# Semiclassical vibrational density of states and its first quantum correction

The vibrational levels of a molecule form a discrete set, and a density of states replaces that set by a smooth function of energy. This page defines the smooth density for a set of harmonic modes, obtains it from the partition function, and bounds the error made by stopping at the first quantum correction. It ends with a six-mode model of H₂CO, for which the formula is compared with a direct count of states.

## 1. Premises and conventions

**Hamiltonian.** The molecule is described by $s\ge 2$ independent harmonic oscillators with angular frequencies $\omega_i>0$ and quanta $\varepsilon_i=\hbar\omega_i$. A nonlinear molecule of $n_{\rm at}$ atoms has $s=3n_{\rm at}-6$ modes. A degenerate frequency is listed once for each of its components.

**What is counted.** A state is a set of quantum numbers $\mathbf n=(n_1,\dots,n_s)$ with $n_i=0,1,2,\dots$ Each set counts once, whatever its symmetry. The molecule stays in one electronic state, and rotation and nuclear spin are not counted.

**Energy zero.** The energy $E$ is measured from the zero-point level. The energy measured from the minimum of the potential is called $U$:

$$U=E+E_z,\qquad E_z=\frac12\sum_{i=1}^s\varepsilon_i .$$

The state $\mathbf n$ has $E_{\mathbf n}=\sum_i n_i\varepsilon_i$. Throughout, $U$ is an abbreviation for $E+E_z$. Since $dU=dE$, a density per unit $E$ is also a density per unit $U$.

**Abbreviations.** Three combinations of the quanta are needed:

$$P=\prod_{i=1}^s\varepsilon_i,\qquad S_2=\sum_{i=1}^s\varepsilon_i^2,\qquad S_4=\sum_{i=1}^s\varepsilon_i^4 .$$

**Sum and density of states.** With the unit step function $\Theta$, the number of states up to the energy $E$ and its derivative are

$$N(E)=\sum_{\mathbf n}\Theta(E-E_{\mathbf n}),\qquad \rho(E)=\frac{dN}{dE}=\sum_{\mathbf n}\delta(E-E_{\mathbf n}). \tag{1}$$

Thus $N$ is a staircase and $\rho$ is a comb of delta functions.

**Meaning of "semiclassical".** Terms are ordered by powers of $\hbar$ at fixed $U$ and fixed $\omega_i$. The leading term is called classical, and the next nonvanishing term is the first quantum correction.

## 2. The partition function is the Laplace transform of the density

Let $\beta$ be a complex variable with the dimension of inverse energy and with $\operatorname{Re}\beta>0$. Inserting Eq. (1) in the Laplace integral, with the ground state at $E=0$ included, gives

$$Q(\beta)=\int_{0^-}^{\infty}\rho(E)\,e^{-\beta E}\,dE=\sum_{\mathbf n}e^{-\beta E_{\mathbf n}} .$$

For real $\beta=1/k_BT$ this is the vibrational partition function at temperature $T$. The energy is a sum over modes and the quantum numbers run independently, so the sum factorises into $s$ geometric series. Each converges because $|e^{-\beta\varepsilon_i}|<1$:

$$Q(\beta)=\prod_{i=1}^s\sum_{n_i=0}^\infty e^{-\beta n_i\varepsilon_i}=\prod_{i=1}^s\frac{1}{1-e^{-\beta\varepsilon_i}} . \tag{2}$$

Now write $1-e^{-\beta\varepsilon_i}=2e^{-\beta\varepsilon_i/2}\sinh(\beta\varepsilon_i/2)$. The exponentials collect into a single factor that contains the zero-point energy:

$$Q(\beta)=e^{\beta E_z}Z(\beta),\qquad Z(\beta)=\prod_{i=1}^s\frac{1}{2\sinh(\beta\varepsilon_i/2)} . \tag{3}$$

The Bromwich inversion formula, read as an identity between distributions, returns the comb:

$$\rho(E)=\frac{1}{2\pi i}\int_{\gamma-i\infty}^{\gamma+i\infty}Q(\beta)\,e^{\beta E}\,d\beta=\frac{1}{2\pi i}\int_{\gamma-i\infty}^{\gamma+i\infty}Z(\beta)\,e^{\beta U}\,d\beta ,\qquad\gamma>0. \tag{4}$$

The factor $e^{\beta E_z}$ has combined with $e^{\beta E}$, which is how the variable $U=E+E_z$ enters.

Equation (3) continues $Z$ to the whole complex plane, apart from poles at the zeros of the hyperbolic sines. All $s$ factors are singular at $\beta=0$, so that pole has order $s$. The other poles lie on the imaginary axis, at $\beta=2\pi i m/\varepsilon_j$ with $m$ a nonzero integer and $j=1,\dots,s$. Sections 3 to 5 show that the pole at the origin carries the smooth part of the density.

## 3. The classical density

In a mass-weighted coordinate $q$ with momentum $p$, one oscillator has the energy $\tfrac12(p^2+\omega^2q^2)$. The phase-space points with energy below $u$ fill an ellipse with semi-axes $\sqrt{2u}$ and $\sqrt{2u}/\omega$, whose area is $2\pi u/\omega$. The classical count assigns one state to each area $2\pi\hbar$. It therefore gives $u/\varepsilon$ states below $u$, and $du/\varepsilon$ states in an interval $du$.

For $s$ oscillators the mode energies $u_i\ge0$ must add up to no more than $U$, so

$$N_{\rm cl}=\frac1P\int_0^\infty\!du_1\cdots\int_0^\infty\!du_s\;\Theta\Big(U-\sum_i u_i\Big). \tag{5}$$

Call the integral $V_s(U)$, with $U>0$. For one mode $V_1=U$. Integrating over the last mode separately gives $V_s(U)=\int_0^U V_{s-1}(U-u)\,du$, and induction then yields $V_s=U^s/s!$. The classical sum of states and its derivative are

$$N_{\rm cl}=\frac{U^s}{s!\,P},\qquad \rho_{\rm cl}=\frac{U^{s-1}}{(s-1)!\,P} . \tag{6}$$

From here on, $N_{\rm cl}$ and $\rho_{\rm cl}$ denote these polynomials for every real $U$.

Powers of $U$ can be written as residues. For an integer $l\ge0$, the coefficient of $\beta^l$ in the series of $e^{\beta U}$ is $U^l/l!$, so

$$\operatorname*{Res}_{\beta=0}\frac{e^{\beta U}}{\beta^{\,l+1}}=\frac{U^l}{l!} . \tag{7}$$

For a negative integer $l$ the function has no pole, and the residue is zero. With $l=s-1$, Eq. (7) shows that $\rho_{\rm cl}$ is the residue of $e^{\beta U}/(P\beta^s)$ at the origin.

## 4. Defining the smooth density

A comb of delta functions cannot be compared with a smooth function point by point. The comparison is made after both have been averaged in the same way. Define an average $\mathcal A$ that shifts the energy by $s$ independent amounts $x_i$, each uniformly distributed over one quantum of its mode:

$$(\mathcal Af)(E)=\frac1P\int_{-\varepsilon_1/2}^{\varepsilon_1/2}\!dx_1\cdots\int_{-\varepsilon_s/2}^{\varepsilon_s/2}\!dx_s\;f\Big(E+\sum_i x_i\Big). \tag{8}$$

The total shift lies between $-E_z$ and $E_z$. The operation is linear, leaves constants unchanged and commutes with $d/dE$.

### The average of the quantum staircase

Apply $\mathcal A$ to $N(E)$. In the term that belongs to the state $\mathbf n$, substitute

$$u_i=\left(n_i+\tfrac12\right)\varepsilon_i-x_i .$$

The argument of the step function becomes

$$E+\sum_i x_i-\sum_i n_i\varepsilon_i=E+E_z-\sum_i u_i=U-\sum_i u_i ,$$

and $u_i$ runs from $n_i\varepsilon_i$ to $(n_i+1)\varepsilon_i$. As $n_i$ takes the values $0,1,2,\dots$, these intervals cover the half-line $u_i\ge0$ without gaps or overlaps. The sum over states therefore joins the small integration boxes into the integration region of Eq. (5). Hence

$$\mathcal AN=N_{\rm cl},\qquad \mathcal A\rho=\rho_{\rm cl}\qquad(U>0), \tag{9}$$

where the second identity is the derivative of the first.

### Removing the effect of the average

The average removes the steps, but it also changes a smooth curved function. Each $x_i$ has mean zero and variance $\varepsilon_i^2/12$, and the variances of independent shifts add. For example,

$$\mathcal A\,U^2=U^2+\frac{S_2}{12} . \tag{10}$$

So $\rho_{\rm cl}$ in Eq. (9) contains the broadening caused by $\mathcal A$. To take that broadening out, we define the **smooth density** $\bar\rho$ as the polynomial in $E$ that has the same average as the comb:

$$\mathcal A\bar\rho=\rho_{\rm cl} . \tag{11}$$

At most one polynomial satisfies this condition. Expanding $(U+\sum_i x_i)^l$ by the binomial theorem shows that $\mathcal A U^l$ equals $U^l$ plus lower powers. The average thus preserves the degree and the leading coefficient of a polynomial, and it cannot turn a nonzero polynomial into zero. The difference of two solutions of Eq. (11) has zero average, so it vanishes.

Equations (9) and (11) together give $\mathcal A(\rho-\bar\rho)=0$ for $U>0$. This is the sense in which $\bar\rho$ represents the discrete spectrum.

## 5. The smooth density is the residue at the origin

The average acts on an exponential by multiplication. For a single mode,

$$\frac{1}{\varepsilon_i}\int_{-\varepsilon_i/2}^{\varepsilon_i/2}e^{\beta x}\,dx=\frac{\sinh(\beta\varepsilon_i/2)}{\beta\varepsilon_i/2},$$

and for all modes together

$$\mathcal A\,e^{\beta U}=K(\beta)\,e^{\beta U},\qquad K(\beta)=\prod_{i=1}^s\frac{\sinh(\beta\varepsilon_i/2)}{\beta\varepsilon_i/2} . \tag{12}$$

Multiplying this $K$ by the $Z$ of Eq. (3) cancels every hyperbolic sine:

$$K(\beta)\,Z(\beta)=\frac{1}{P\beta^s} . \tag{13}$$

Let $\beta_p$ be a pole of the integrand in Eq. (4). Its residue is an integral around a small circle that encloses no other pole:

$$R_p(E)=\frac{1}{2\pi i}\oint_{\beta_p}Z(\beta)\,e^{\beta U}\,d\beta .$$

The integrand is continuous on the circle, and the shifts in Eq. (8) cover a bounded region, so the average may be taken under the integral sign. Equations (12) and (13) then give

$$\mathcal AR_p=\frac{1}{2\pi i}\oint_{\beta_p}\frac{e^{\beta U}}{P\beta^s}\,d\beta . \tag{14}$$

There are two cases.

**A pole away from the origin.** For $\beta_p=2\pi i m/\varepsilon_j$, the residue $R_p$ is a polynomial in $U$ multiplied by $e^{2\pi i mU/\varepsilon_j}$, a factor that oscillates with period $\varepsilon_j/|m|$. The integrand of Eq. (14) is analytic inside the circle, so Cauchy's theorem gives $\mathcal AR_p=0$. Each such oscillating term averages to zero.

**The pole at the origin.** A pole of order $s$ picks out powers of $\beta U$ up to the $(s-1)$th from the exponential, so its residue is a polynomial of degree $s-1$ in $U$. By Eq. (7), the right side of Eq. (14) equals $\rho_{\rm cl}$. This residue is therefore a polynomial that satisfies Eq. (11), and by uniqueness it is the smooth density:

$$\bar\rho(E)=\operatorname*{Res}_{\beta=0}\left[Z(\beta)\,e^{\beta U}\right]=\operatorname*{Res}_{\beta=0}\frac{e^{\beta U}}{P\beta^s\,K(\beta)} . \tag{15}$$

## 6. Expansion about the origin

To evaluate Eq. (15) we need the power series of $1/K$. Euler's product formula, $\sinh x/x=\prod_{m\ge1}\left[1+x^2/(\pi m)^2\right]$, applied with $x=\beta\varepsilon_i/2$, gives

$$\frac{1}{K(\beta)}=\prod_{i=1}^s\prod_{m=1}^\infty\frac{1}{1+y_{im}\beta^2},\qquad y_{im}=\frac{\varepsilon_i^2}{4\pi^2m^2} .$$

For $|\beta|<2\pi/\varepsilon_{\max}$, where $\varepsilon_{\max}$ is the largest quantum, each factor is an absolutely convergent geometric series in $-y_{im}\beta^2$. The sum of all the $y_{im}$ is finite, so the series can be multiplied out:

$$\frac{1}{K(\beta)}=\sum_{k=0}^\infty(-1)^kc_k\,\beta^{2k} . \tag{16}$$

Here $c_0=1$. For $k\ge1$, $c_k$ is the sum of all products of $k$ of the numbers $y_{im}$, with repetition allowed and each distinct selection taken once. All the $c_k$ are positive. No odd power of $\beta$ appears, because moving $e^{\beta E_z}$ into $e^{\beta U}$ has left the even function $K$.

The first coefficient is the plain sum of the $y_{im}$. With $\sum_m m^{-2}=\pi^2/6$,

$$c_1=\sum_{i,m}y_{im}=\frac{S_2}{4\pi^2}\cdot\frac{\pi^2}{6}=\frac{S_2}{24} . \tag{17}$$

For the second coefficient, note that $c_1^2$ contains each product of two different factors twice and each square once. Adding the squares once more and halving gives $c_2$. With $\sum_m m^{-4}=\pi^4/90$, the sum of the squares is $S_4/(2\cdot 6!)$, so

$$c_2=\frac12\left[\left(\frac{S_2}{24}\right)^2+\frac{S_4}{2\cdot 6!}\right]=\frac{S_2^2}{1152}+\frac{S_4}{2880} . \tag{18}$$

## 7. The result

Insert Eq. (16) in Eq. (15). The $k$th term contains $e^{\beta U}/\beta^{s-2k}$, and Eq. (7) gives its residue with $l=s-1-2k$. Terms with $2k>s-1$ have no pole and drop out, which leaves a finite sum:

$$\bar\rho(E)=\frac1P\sum_{k=0}^{\lfloor(s-1)/2\rfloor}(-1)^kc_k\,\frac{U^{s-1-2k}}{(s-1-2k)!} . \tag{19}$$

The term $k=0$ is $\rho_{\rm cl}$. For $s\ge3$, the term $k=1$ divided by $\rho_{\rm cl}$ is

$$-\frac{c_1}{U^2}\,\frac{(s-1)!}{(s-3)!}=-\eta,\qquad \eta=\frac{(s-1)(s-2)\,S_2}{24\,U^2} . \tag{20}$$

For $s=2$ there is no such term, and Eq. (20) correctly gives $\eta=0$. Keeping these two terms defines $\rho_1=\rho_{\rm cl}(1-\eta)$, the **semiclassical density of states with its first quantum correction**:

$$\boxed{\;\rho_1(E)=\frac{(E+E_z)^{s-1}}{(s-1)!\,\prod_i\hbar\omega_i}\left[1-\frac{(s-1)(s-2)\sum_i(\hbar\omega_i)^2}{24\,(E+E_z)^2}\right]\;} \tag{21}$$

At fixed $U$ and $\omega_i$, the coefficient $c_k$ is proportional to $\hbar^{2k}$. The correction in Eq. (21) is therefore of relative order $\hbar^2$, and the first omitted term is of relative order $\hbar^4$.

### Why the correction is negative

For a polynomial $f$, a Taylor expansion inside Eq. (8), with the variance from Eq. (10), gives

$$\mathcal Af=f+\frac{S_2}{24}\,f''+\text{terms with fourth and higher derivatives}.$$

The second-derivative term raises a convex function, and $\rho_{\rm cl}$ is convex for $s\ge3$ and $U>0$. To arrive at $\rho_{\rm cl}$ after averaging, one has to subtract that term beforehand and start from $\rho_{\rm cl}-(S_2/24)\rho_{\rm cl}''$. Since $\rho_{\rm cl}''=(s-1)(s-2)\rho_{\rm cl}/U^2$, this is Eq. (21) again, obtained without a contour integral.

### The sum of states

Define the smooth sum of states $\bar N$ as the polynomial with $\mathcal A\bar N=N_{\rm cl}$. The argument of Section 5, repeated with one more factor $1/\beta$, shows that $\bar N$ is the residue of $Z(\beta)e^{\beta U}/\beta$ at the origin. Differentiating with respect to $E$ cancels that factor, so $d\bar N/dE=\bar\rho$. Equation (7), now with $l=s-2k$, gives the first two terms:

$$N_1(E)=\frac{U^s}{s!\,P}\left[1-\frac{s(s-1)\,S_2}{24\,U^2}\right]. \tag{22}$$

## 8. Error bound and range of validity

For $U>0$, write Eq. (19) as

$$\frac{\bar\rho}{\rho_{\rm cl}}=1-t_1+t_2-t_3+\dots,\qquad t_k=\frac{(s-1)!}{(s-1-2k)!}\,\frac{c_k}{U^{2k}},$$

with $t_k=0$ when $2k>s-1$. Then $t_1=\eta$, and the first omitted term is

$$t_2=\frac{(s-1)(s-2)(s-3)(s-4)}{U^4}\left(\frac{S_2^2}{1152}+\frac{S_4}{2880}\right). \tag{23}$$

When the product $c_1c_k$ is multiplied out, it contains every selection of $k+1$ of the positive numbers $y_{im}$ at least once. Hence $c_{k+1}\le c_1c_k$. For two successive nonzero terms it follows that

$$\frac{t_{k+1}}{t_k}=\frac{c_{k+1}}{c_k}\,\frac{(s-1-2k)(s-2-2k)}{U^2}\le\frac{c_1(s-1)(s-2)}{U^2}=\eta .$$

Suppose that $\eta<1$, so that the terms decrease. Grouping the remainder as $(t_2-t_3)+(t_4-t_5)+\dots$ shows that it is not negative. Grouping it as $t_2-(t_3-t_4)-\dots$ shows that it does not exceed $t_2$. Therefore

$$0\le\frac{\bar\rho-\rho_1}{\rho_{\rm cl}}\le t_2\le\eta^2 . \tag{24}$$

The condition $\eta<1$ is a condition on the energy:

$$E+E_z>U_*,\qquad U_*=\sqrt{\frac{(s-1)(s-2)\,S_2}{24}} . \tag{25}$$

The range of validity of Eq. (21) is set by the premises used: independent harmonic modes, a smooth density in the sense of Eq. (11), and an energy that satisfies Eq. (25). Within that range $\rho_1$ is positive, and it differs from $\bar\rho$ by at most $\eta^2\rho_{\rm cl}$. For $s\le4$ the sum in Eq. (19) has at most two terms, so $\rho_1=\bar\rho$. For $s=5$ and $s=6$ it ends with $t_2$.

## 9. A check with equal frequencies

Let all $s$ quanta equal $\varepsilon$. The level $E=n\varepsilon$ then holds $\binom{n+s-1}{s-1}$ states, the number of ways to distribute $n$ quanta over $s$ modes. The levels are $\varepsilon$ apart, so this degeneracy is to be compared with $\varepsilon\bar\rho$. Write $v=U/\varepsilon=n+s/2$.

For $s=3$ we have $S_2=3\varepsilon^2$ and $\eta=1/(4v^2)$. Equation (21) gives

$$\varepsilon\rho_1=\frac12\left(v^2-\frac14\right)=\frac12\left(v-\frac12\right)\left(v+\frac12\right)=\frac{(n+1)(n+2)}{2},$$

which is the degeneracy $\binom{n+2}{2}$.

For $s=6$, Eqs. (20) and (23) give $\eta=5/v^2$ and $t_2=4/v^4$, with $v=n+3$. Then

$$\varepsilon\bar\rho=\frac{v^5-5v^3+4v}{5!}=\frac{(v-2)(v-1)\,v\,(v+1)(v+2)}{5!}=\binom{n+5}{5}.$$

In both cases the smooth density reproduces the degeneracy of every level, including the ground state.

## 10. Numerical illustration: a model of H₂CO at 28000 cm⁻¹

Model H₂CO as a nonlinear four-atom molecule, so that $s=6$. Assume the round harmonic wavenumbers 2900, 2800, 1700, 1500, 1300 and 1200 cm⁻¹. These are assumed parameters, and the results below belong to the model and not to the real molecule.

In this section every energy is divided by $hc$ and quoted in cm⁻¹. Equation (21) keeps its form under this change of unit and gives the number of states per cm⁻¹. The excitation energy is $E=$ 28000 cm⁻¹ above the zero-point level.

### Evaluating the formula

| Quantity | Value in the model |
|---|---|
| Zero-point energy $E_z$ | 5700 cm⁻¹ |
| $U=E+E_z$ | 33700 cm⁻¹ |
| Product $P$ | 3.230 × 10¹⁹ cm⁻⁶ |
| Sum of squares $S_2$ | 2.452 × 10⁷ cm⁻² |
| Threshold $U_*$ of Eq. (25) | 4520 cm⁻¹ |

Since $U_*<E_z$, the condition of Eq. (25) holds for every $E\ge0$ in this model.

Equation (6) gives the classical density $\rho_{\rm cl}=$ 11.21 states per cm⁻¹. Equation (20) gives $\eta=$ 0.0180, so the first quantum correction lowers the density by 1.80 %, to $\rho_1=$ 11.01 states per cm⁻¹.

For six modes, the remaining difference between $\bar\rho$ and $\rho_1$, in units of $\rho_{\rm cl}$, is the single term $t_2=$ 5.34 × 10⁻⁵. It lies below the bound $\eta^2=$ 3.24 × 10⁻⁴, as Eq. (24) requires.

The excitation energy $E$ is varied in the figure, with the six wavenumbers held fixed, to show the correction $\eta$, the remaining error $t_2=(\bar\rho-\rho_1)/\rho_{\rm cl}$ and its bound $\eta^2$ on a logarithmic scale. The correction starts from 0.63 at the zero-point level and falls as $U^{-2}$. The remaining error starts from 0.065 and falls faster, as $U^{-4}$, staying a factor of 6.1 below the bound at every energy.

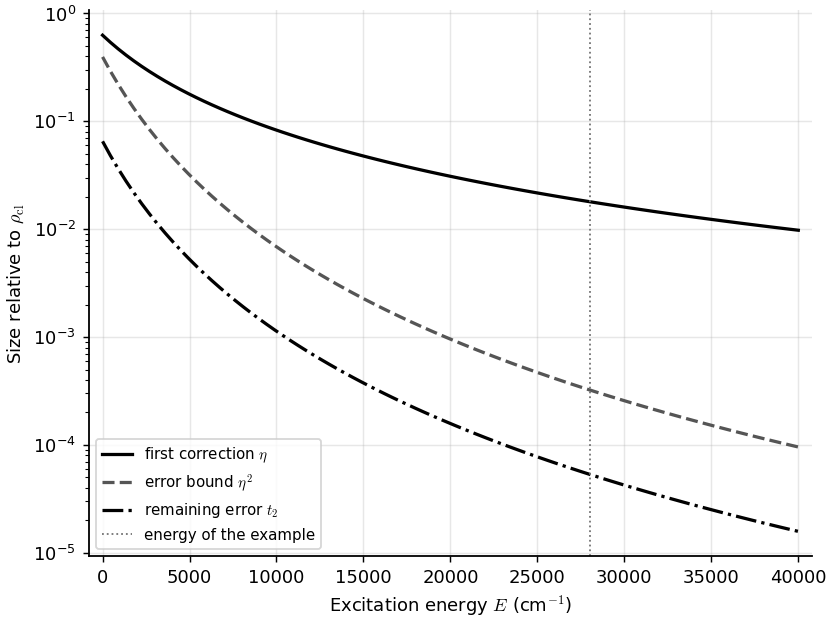

### Comparison with a direct count

The assumed wavenumbers lie on a grid of step $\Delta=$ 100 cm⁻¹, so $\varepsilon_i=a_i\Delta$ with integers $a_i$, and every level lies at a multiple of $\Delta$. Setting $z=e^{-\beta\Delta}$ in Eq. (2) turns the partition function into a generating function:

$$G(z)=\prod_{i=1}^6\frac{1}{1-z^{a_i}}=\sum_{n=0}^\infty g_nz^n .$$

The coefficient $g_n$ is the number of states at the energy $n\Delta$. Dividing by $1-z$ forms partial sums, so the coefficient of $z^n$ in $G(z)/(1-z)$ is $g_0+\dots+g_n$. This is the staircase $N$ at $(n+\tfrac12)\Delta$, midway between two steps. Both integers follow from multiplying out the geometric series up to the power $z^n$.

The chosen energy corresponds to $n=$ 280, where $g_n=$ 1100. The counted density is $g_n/\Delta$, the number of states per unit energy in a window of width $\Delta$ centred on $E$.

| Method | Density at $E$ (states per cm⁻¹) | States up to $E+\Delta/2$ |
|---|---|---|
| Classical, Eq. (6) | 11.21 | 63546 |
| With first correction, Eqs. (21) and (22) | 11.01 | 61836 |
| Direct count | 11.00 | 61845 |

The classical sum of states exceeds the count by 2.8 %, while the corrected sum agrees with it to better than one part in a thousand. The classical density exceeds the counted density by 1.9 %. The corrected density, 11.01 states per cm⁻¹ at 28000 cm⁻¹, agrees with the counted density to better than 1 %.